QUESTION

How do I get the magnetic octupole constant C from three hyperfine intervals?

I have a model ion patterned on ¹³⁷Ba⁺ in the 5d ²D3/2 level. The term symbol gives J = 3/2, and I assume a nuclear spin I = 1.5, so F = 3, 2, 1, 0. With ν(F,F−1) = [E(F) − E(F−1)]/h, my made-up readings are

ν₃₂ = 617.260243 MHz
ν₂₁ = 339.474961 MHz
ν₁₀ = 148.130284 MHz

Each has an independent standard uncertainty of 20 Hz. Shifts from mixing with other J levels have already been removed, so first-order theory within the one level applies. For the electronic octupole matrix element at M_J = J, divided by h, I assume t₃ = −600 Hz/(μN b), where μN is the nuclear magneton and b is the barn.

What are A, B, C and the nuclear octupole moment Ω, and where does the rank-3 energy formula come from?

ANSWER

C is the energy shift, divided by h, that the rank-3 interaction gives the stretched state F = I + J. The plan is to write that interaction as a cubic in I·J, evaluate it for each F, and solve for the constants.

1. Conventions

Angular momenta are in units of ħ, and A, B, C are frequencies. The interaction is

H = Σ_k Σ_q (−1)^q T(k)_q(nucleus) T(k)_−q(electrons).

A rank k has non-zero matrix elements within the level only if k ≤ 2I and k ≤ 2J, so here k stops at 3. Rank 0 shifts all four levels equally and drops out of the intervals.

Define Ω = −⟨T(3)_0(nucleus)⟩ at M_I = I. In the stretched state with M_I = I and M_J = J, only q = 0 contributes to the diagonal element. Hence

hC = −Ω ⟨T(3)_0(electrons)⟩ at M_J = J, or C = −Ω t₃.

2. The rank-3 operator as a cubic

Let x = I·J, a = I(I+1), b = J(J+1), with I, J ≥ 3/2. A joint rotational invariant pairs rank k in I with the same rank in J, and each rank occurs once in the operators on a spin multiplet. The powers 1, x, x², x³ contain ranks up to 3 and are independent, because x takes at least four values. They therefore span the same space as the four scalar products of ranks 0 to 3. Up to a factor, the rank-3 one is

p₃ = x³ + u x² + v x + w.

To find u, v and w, take diagonal elements in the product state M_I = I, M_J = M. Since x = I_z J_z + (I₊J₋ + I₋J₊)/2, this state couples to one other, M_I = I − 1, M_J = M + 1, with squared coupling g² = (I/2)(b − M² − M). Thus

⟨x⟩ = IM
⟨x²⟩ = I²M² + g²
⟨x³⟩ = I³M³ + 2IM g² + (I−1)(M+1) g².

For a rank-3 operator these elements must be proportional to ⟨T(3)_0(J)⟩, a cubic in M. Operators of different rank are orthogonal under the trace. Orthogonality to the even functions 1 and M² leaves M³ − κM, and orthogonality to M gives

κ = ΣM⁴/ΣM² = (3b − 1)/5.

Now match powers of M in ⟨p₃⟩:

M³: the coefficient is I(I−1)(2I−1)/2.
M²: −I(2I−1) + u I(2I−1)/2 = 0, so u = 2.
M⁰: I(I−1)b/2 + Ib + w = 0, so w = −ab/2.
M¹: (I/2)[b(3I−1) − (I−1)] − I + vI = −κ I(I−1)(2I−1)/2, so v = (a + b + 3 − 3ab)/5.

At M = J, the factor M³ − κM equals J(J−1)(2J−1)/5. The stretched value of p₃ is therefore

I(I−1)(2I−1) J(J−1)(2J−1)/10.

Dividing p₃ by this value and multiplying by C fixes the normalisation. With K = F(F+1) − I(I+1) − J(J+1) = 2x,

E₃(F)/h = C [ (5/4)K³ + 5K² + K{I(I+1) + J(J+1) + 3 − 3I(I+1)J(J+1)} − 5I(I+1)J(J+1) ] / [ I(I−1)(2I−1) J(J−1)(2J−1) ].

3. The dipole and quadrupole terms

The dipole term is E₁/h = A x. For rank 2, the same matching, now to M² − b/3, gives p₂ = x² + x/2 − ab/3. Its stretched value is I(2I−1)J(2J−1)/6. The convention for B is that the stretched state shifts by B/4, so

E₂/h = 3B (x² + x/2 − ab/3) / [2I(2I−1)J(2J−1)].

4. Levels and intervals for I = J = 3/2

Here x = 9/4, −3/4, −11/4, −15/4 for F = 3, 2, 1, 0. Substitution gives

E(3)/h = (9/4)A + (1/4)B + C
E(2)/h = −(3/4)A − (3/4)B − 7C
E(1)/h = −(11/4)A + (1/4)B + 21C
E(0)/h = −(15/4)A + (5/4)B − 35C

The octupole shift E₃/(hC) is plotted against x = I·J for I = J = 3/2, with the four allowed levels marked on the cubic. Its sign alternates from each level to the next, and its magnitude is smallest for the stretched level F = 3 and largest for F = 0.

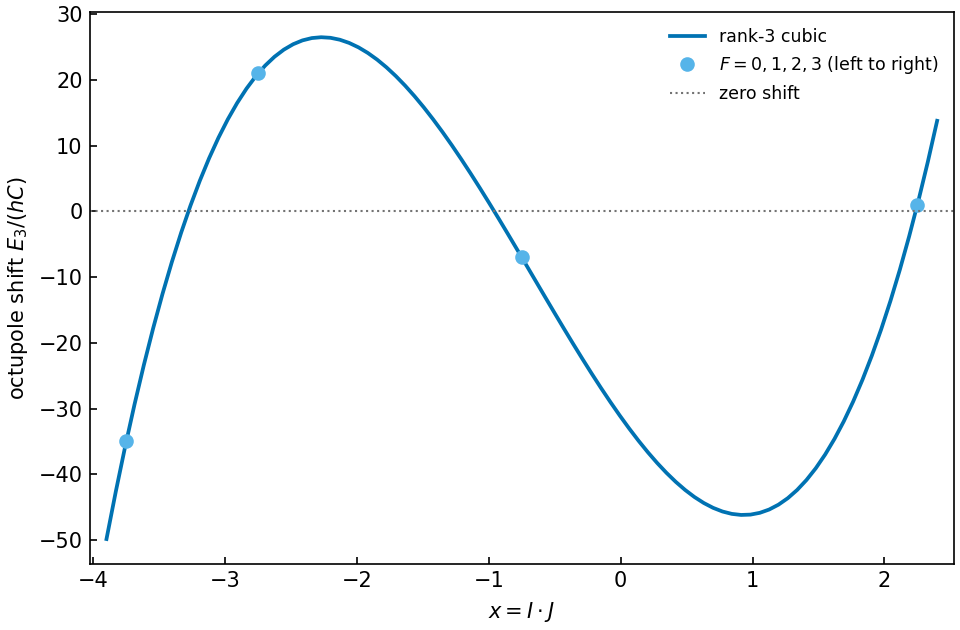

The octupole coefficients weighted by 2F + 1 sum to 7 − 35 + 63 − 35 = 0, as a traceless operator requires. Subtracting neighbours,

ν₃₂ = 3·A + B + 8·C
ν₂₁ = 2·A − B − 28·C
ν₁₀ = A − B + 56·C.

5. Solving for the constants

Eliminate B in two ways:

ν₃₂ + ν₂₁ = 5·A − 20·C
ν₂₁ − ν₁₀ = A − 84·C.

Subtracting five times the second line from the first removes A:

C = (ν₃₂ − 4ν₂₁ + 5ν₁₀)/400.

The combination in brackets is

617.260243 MHz − 4 × 339.474961 MHz + 5 × 148.130284 MHz = 11.819 kHz,

which gives

C = 29.5 Hz.

Back-substitution, with unrounded values carried through, gives

A = (ν₃₂ + ν₂₁)/5 + 4C = 191.347159 MHz
B = ν₃₂ − 3·A − 8·C = 43.218530 MHz.

For independent readings with equal uncertainty u,

u(C) = u √(1² + 4² + 5²)/400 = 0.32 Hz.

C is 91 times its standard uncertainty, so these readings resolve the octupole term.

6. The nuclear octupole moment

From C = −Ω t₃,

Ω = −C/t₃ = −(29.5 Hz)/(−600 Hz/(μN b)) = 0.0492 μN b.

The readings contribute u(C)/|t₃| = 5.4 × 10⁻⁴ μN b to its uncertainty, with t₃ held fixed. Because t₃ is assumed, this Ω belongs to the model ion. The positive sign follows from a positive C and a negative t₃.

Result: A = 191.347159 MHz, B = 43.218530 MHz, C = 29.5 Hz, Ω = 0.0492 μN b.